## Question

I control a superconducting qubit through a drive with adjustable amplitude, phase and detuning. If I ramp one parameter slowly, I expect the state to follow the instantaneous ground state. Yet I am told that it is deflected sideways, in proportion to the ramp speed, and that

$$
\langle-\partial_aH\rangle=-\partial_aE_n+\hbar\,\Omega_{ab}\dot R_b+O(v^2),
$$

where $\Omega_{ab}$ is the Berry curvature. Where does this come from, including the sign? Why does the extra force do no work, and how does a ramp give the Chern number?

## Answer

The deflection is the first-order admixture of other levels. Its contribution to the force contains energy gaps that cancel, leaving pure geometry. The formula also needs a condition on how the ramp starts, which is included below.

### 1. Premises and conventions

- $H(R)$ is a finite-dimensional Hermitian matrix, smooth in the real parameters $R=(R_1,R_2,\dots)$. Repeated indices are summed, and $\partial_a=\partial/\partial R_a$.
- The path is $R(t)=r(t/T)$ for $0\le t\le T$, with a fixed smooth function $r$. Slow means $T\to\infty$. Each time derivative then brings a factor $1/T$, so $v=|\dot R|=O(T^{-1})$ and $\ddot R=O(T^{-2})$.
- Level $n$ is nondegenerate and stays separated from the rest of the spectrum by a nonzero gap along the path.
- The system is closed, $i\hbar\,\partial_t|\psi\rangle=H|\psi\rangle$, and starts in $|n\rangle$.
- The ramp starts smoothly: $\dot R(0)=0$.

The Berry connection and curvature are

$$
A_a=i\langle n|\partial_an\rangle,\qquad \Omega_{ab}=\partial_aA_b-\partial_bA_a .
$$

The terms with second derivatives of $|n\rangle$ cancel, so

$$
\Omega_{ab}=i\big(\langle\partial_an|\partial_bn\rangle-\langle\partial_bn|\partial_an\rangle\big)=-2\,\mathrm{Im}\langle\partial_an|\partial_bn\rangle .
$$

Let $Q=1-|n\rangle\langle n|$. Normalisation makes $\langle n|\partial_an\rangle$ imaginary, so $\langle\partial_an|n\rangle\langle n|\partial_bn\rangle$ is real. Hence also

$$
\Omega_{ab}=-2\,\mathrm{Im}\langle\partial_an|Q|\partial_bn\rangle. \tag{1}
$$

### 2. The state to first order in the speed

Along the path, choose the phase of $|n(t)\rangle$ so that $\langle n|\dot n\rangle=0$. This is possible: multiplying any smooth choice by $e^{i\alpha}$ with $\dot\alpha=i\langle n|\dot n\rangle$ achieves it.

Let $G$ be the inverse of $H-E_n$ on the space orthogonal to $|n\rangle$, with $G|n\rangle=0$. Then $(H-E_n)G=Q$. The gap makes $G$ bounded and smooth. Define

$$
|\delta_1\rangle=i\hbar G|\dot n\rangle,\qquad |\delta_2\rangle=i\hbar G|\dot\delta_1\rangle,\qquad \varepsilon=\hbar^2\langle\dot n|G|\dot n\rangle ,
$$

which are $O(T^{-1})$, $O(T^{-2})$ and $O(T^{-2})$. Take the trial state

$$
|\Phi\rangle=e^{-i\lambda}\big(|n\rangle+|\delta_1\rangle+|\delta_2\rangle\big),\qquad \hbar\dot\lambda=E_n-\varepsilon .
$$

Inserting it into the Schrödinger equation leaves the residual

$$
\begin{aligned}
e^{i\lambda}\,(i\hbar\partial_t-H)|\Phi\rangle={}&\big[i\hbar|\dot n\rangle-(H-E_n)|\delta_1\rangle\big]\\
&+\big[i\hbar|\dot\delta_1\rangle-\varepsilon|n\rangle-(H-E_n)|\delta_2\rangle\big]\\
&+\big[i\hbar|\dot\delta_2\rangle-\varepsilon(|\delta_1\rangle+|\delta_2\rangle)\big].
\end{aligned}
$$

The first bracket vanishes, because $(H-E_n)|\delta_1\rangle=i\hbar Q|\dot n\rangle=i\hbar|\dot n\rangle$.

For the second bracket, differentiate $\langle n|\delta_1\rangle=0$:

$$
i\hbar\langle n|\dot\delta_1\rangle=-i\hbar\langle\dot n|\delta_1\rangle=\hbar^2\langle\dot n|G|\dot n\rangle=\varepsilon .
$$

So $\varepsilon|n\rangle$ removes the component along $|n\rangle$, and $(H-E_n)|\delta_2\rangle=i\hbar Q|\dot\delta_1\rangle$ removes the rest. The third bracket is $O(T^{-3})$.

The difference $|\eta\rangle=|\psi\rangle-|\Phi\rangle$ obeys the Schrödinger equation with this residual as a source. Since $H$ preserves norms,

$$
\|\eta(t)\|\le\|\eta(0)\|+\frac1\hbar\int_0^t\|(i\hbar\partial_{t'}-H)\Phi\|\,dt' .
$$

The integral is at most $T\cdot O(T^{-3})=O(T^{-2})$. With $\lambda(0)=0$ and $\dot R(0)=0$, $|\delta_1(0)\rangle=0$ and $\|\eta(0)\|=O(T^{-2})$. Therefore

$$
|\psi\rangle=e^{-i\lambda}\big(|n\rangle+i\hbar G|\dot n\rangle\big)+O(T^{-2}). \tag{2}
$$

### 3. The force

Differentiate $(H-E_n)|n\rangle=0$ with respect to $R_a$:

$$
(\partial_aH-\partial_aE_n)|n\rangle+(H-E_n)|\partial_an\rangle=0 .
$$

Projection on $\langle n|$ gives $\langle n|\partial_aH|n\rangle=\partial_aE_n$. Projection with $Q$, followed by Hermitian conjugation, gives

$$
\langle n|\partial_aH\,Q=-\langle\partial_an|(H-E_n).
$$

With (2), the force $F_a=\langle\psi|-\partial_aH|\psi\rangle$ becomes

$$
\begin{aligned}
F_a&=-\partial_aE_n-2\,\mathrm{Re}\,\langle n|\partial_aH\,|\delta_1\rangle+O(T^{-2})\\
&=-\partial_aE_n+2\,\mathrm{Re}\big[i\hbar\langle\partial_an|(H-E_n)G|\dot n\rangle\big]+O(T^{-2})\\
&=-\partial_aE_n-2\hbar\,\mathrm{Im}\langle\partial_an|Q|\partial_bn\rangle\dot R_b+O(T^{-2}).
\end{aligned}
$$

The last line uses $Q|\dot n\rangle=Q|\partial_bn\rangle\dot R_b$. A change of phase of $|n\rangle$ multiplies $Q|\partial_an\rangle$ and $Q|\partial_bn\rangle$ by the same phase factor, which cancels. By (1),

$$
\boxed{F_a=-\partial_aE_n+\hbar\,\Omega_{ab}\dot R_b+O(T^{-2})} \tag{3}
$$

**No work.** Because $\Omega_{ab}=-\Omega_{ba}$, the power of the geometric force is $\hbar\,\Omega_{ab}\dot R_a\dot R_b=0$. The force is transverse to the velocity in this sense, like the magnetic part of the Lorentz force.

### 4. From the force to the Chern number

Let the parameters cover a sphere with polar angle $\theta$ and azimuth $\varphi$, with level $n$ nondegenerate everywhere on it. With orientation $(\theta,\varphi)$,

$$
C=\frac1{2\pi}\int_0^{2\pi}\!d\varphi\int_0^\pi\!d\theta\;\Omega_{\theta\varphi}.
$$

This is an integer. Choose smooth states $|n_N\rangle$ and $|n_S\rangle$ on the northern and southern hemispheres. On the equator $|n_S\rangle=e^{i\beta(\varphi)}|n_N\rangle$, so $A^S_\varphi=A^N_\varphi-\partial_\varphi\beta$. Stokes' theorem on each hemisphere gives

$$
2\pi C=\oint(A^N_\varphi-A^S_\varphi)\,d\varphi=\oint\partial_\varphi\beta\,d\varphi ,
$$

which is $2\pi$ times an integer because $e^{i\beta}$ is single-valued.

Now ramp $\theta$ from $0$ to $\pi$ at fixed $\varphi$ and record $F_\varphi=\langle-\partial_\varphi H\rangle$. From (3), $F_\varphi=-\partial_\varphi E_n+\hbar\,\Omega_{\varphi\theta}\dot\theta+O(T^{-2})$. Integrate over time and over all meridians, using the same $\theta(t)$ on each. The energy term drops out, since $E_n$ is periodic in $\varphi$. With $\Omega_{\varphi\theta}=-\Omega_{\theta\varphi}$ and $\dot\theta\,dt=d\theta$,

$$
C=-\lim_{T\to\infty}\frac1{2\pi\hbar}\int_0^{2\pi}\!d\varphi\int_0^T\!dt\;F_\varphi . \tag{4}
$$

The accumulated error is $T\cdot O(T^{-2})=O(T^{-1})$, which vanishes in the limit.

### 5. The qubit

Take a closed two-level model in the rotating frame and rotating-wave approximation, with drive amplitude $\Delta\sin\theta$, drive phase $\varphi$, detuning $\Delta\cos\theta$ and constant $\Delta>0$:

$$
H=-\frac{\hbar\Delta}2\big(\sin\theta\cos\varphi\,\sigma_x+\sin\theta\sin\varphi\,\sigma_y+\cos\theta\,\sigma_z\big).
$$

The ground state is $|n\rangle=(\cos\frac\theta2,\;e^{i\varphi}\sin\frac\theta2)^{\mathsf T}$, with energy $-\hbar\Delta/2$. Thus

$$
A_\theta=0,\qquad A_\varphi=-\sin^2\tfrac\theta2,\qquad \Omega_{\theta\varphi}=-\tfrac12\sin\theta,\qquad C=-1 .
$$

**Deflection.** On the meridian $\varphi=0$, $-\partial_\varphi H=\frac{\hbar\Delta}2\sin\theta\,\sigma_y$. Formula (3) gives

$$
\frac{\hbar\Delta}2\sin\theta\,\langle\sigma_y\rangle=\frac\hbar2\sin\theta\,\dot\theta+O(T^{-2}).
$$

At any fixed $\theta$ between the poles, therefore,

$$
\langle\sigma_y\rangle=\frac{\dot\theta}\Delta+O(T^{-2}). \tag{5}
$$

The control vector moves in the $xz$ plane, and the qubit leans out of it along $y$.

**Accumulated force.** By axial symmetry, every meridian gives the same $F_\varphi$, so one ramp suffices. Define its estimate of the Chern number as $C_{\rm ramp}=-\frac1\hbar\int_0^TF_\varphi\,dt$. Since $[\sigma_x,\sigma_z]=-2i\sigma_y$,

$$
\frac{d}{dt}\langle\sigma_z\rangle=\frac i\hbar\langle[H,\sigma_z]\rangle=-\Delta\sin\theta\,\langle\sigma_y\rangle=-\frac2\hbar F_\varphi .
$$

The qubit starts with $\langle\sigma_z\rangle=1$. At $\theta=\pi$ the ground state has $\langle\sigma_z\rangle=-1$, so a final excitation probability $P$ means $\langle\sigma_z\rangle=-1+2P$. Integration gives

$$
C_{\rm ramp}=-\tfrac12\big[1-(-1+2P)\big]=-(1-P). \tag{6}
$$

Within this model, (6) holds for any ramp shape $\theta(t)$ from $0$ to $\pi$, including one that starts abruptly.

### 6. What an abrupt start does

Let $\theta=\omega t$ with constant $\omega=\pi/T$. This violates $\dot R(0)=0$, but it can be solved in closed form. Write $|\psi\rangle=e^{-i\omega t\sigma_y/2}|\tilde\psi\rangle$. The rotation turns the $z$ axis into the control direction, so $|\tilde\psi\rangle$ evolves under the constant Hamiltonian

$$
\tilde H=-\frac\hbar2(\Delta\sigma_z+\omega\sigma_y).
$$

With $W=\sqrt{\Delta^2+\omega^2}$ and the initial state $(1,0)^{\mathsf T}$,

$$
|\tilde\psi(t)\rangle=\begin{pmatrix}\cos\frac{Wt}2+i\frac\Delta W\sin\frac{Wt}2\\[2pt]-\frac\omega W\sin\frac{Wt}2\end{pmatrix}.
$$

The lower component is the excited amplitude. Since $\sigma_y$ commutes with the rotation,

$$
\langle\sigma_y\rangle=\frac{\omega\Delta}{W^2}(1-\cos Wt),\qquad P=\frac{\omega^2}{W^2}\sin^2\frac{WT}2 . \tag{7}
$$

The oscillation is of first order in $\omega$, just like the mean, so (3) fails instant by instant. Averaged over one period $2\pi/W$, the deflection is $\omega\Delta/W^2=\omega/\Delta+O(\omega^3)$, in agreement with (5). Also $P\le\omega^2/W^2$, so (6) gives $C_{\rm ramp}\to-1$ as $T\to\infty$.

### 7. Numerical illustration

Take a model qubit with an assumed gap frequency $\Delta/2\pi$ of 10 MHz, ramped at constant rate from $\theta=0$ to $\theta=\pi$ in 650 ns. The precession period is 99.7 ns, shorter than the ramp. To read the curvature at the equator, average $\langle\sigma_y\rangle$ over one period and multiply by $\Delta/2\omega$.

| Quantity | Value |
|---|---|
| Ramp rate $\omega$ | 4.83 × 10⁶ s⁻¹ |
| First-order deflection $\omega/\Delta$ | 0.07692 |
| Period-averaged deflection $\omega\Delta/W^2$ | 0.07647 |
| Largest deflection in the oscillation, $2\omega\Delta/W^2$ | 0.1529 |
| Curvature $\Omega_{\varphi\theta}$ at the equator from the average | 0.4971 |
| Curvature $\Omega_{\varphi\theta}$ at the equator from geometry | 1/2 |
| Final excitation probability $P$ | 0.00586 |
| Chern number from the ramp, $-(1-P)$ | −0.9941 |

The sideways lean thus gives the local curvature, and the force accumulated from pole to pole gives a Chern number within one percent of $-1$ for this model ramp.

How slow must an abruptly started ramp be for its accumulated force to give the Chern number? The plot shows $C_{\rm ramp}$ against the ramp time $T$ for constant-rate ramps from $\theta=0$ to $\theta=\pi$, with $\Delta/2\pi$ fixed at 10 MHz, together with the bound that follows from $P\le\omega^2/W^2$. The estimate approaches $-1$ with shrinking oscillations, and it touches $-1$ already at those finite ramp times for which $WT$ is a multiple of $2\pi$.

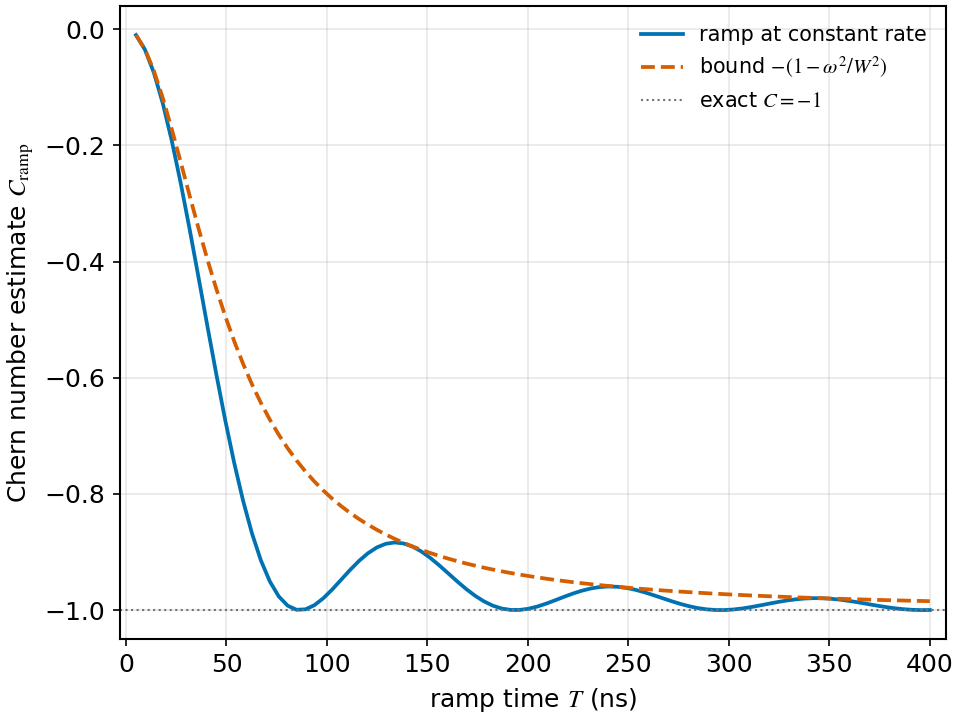

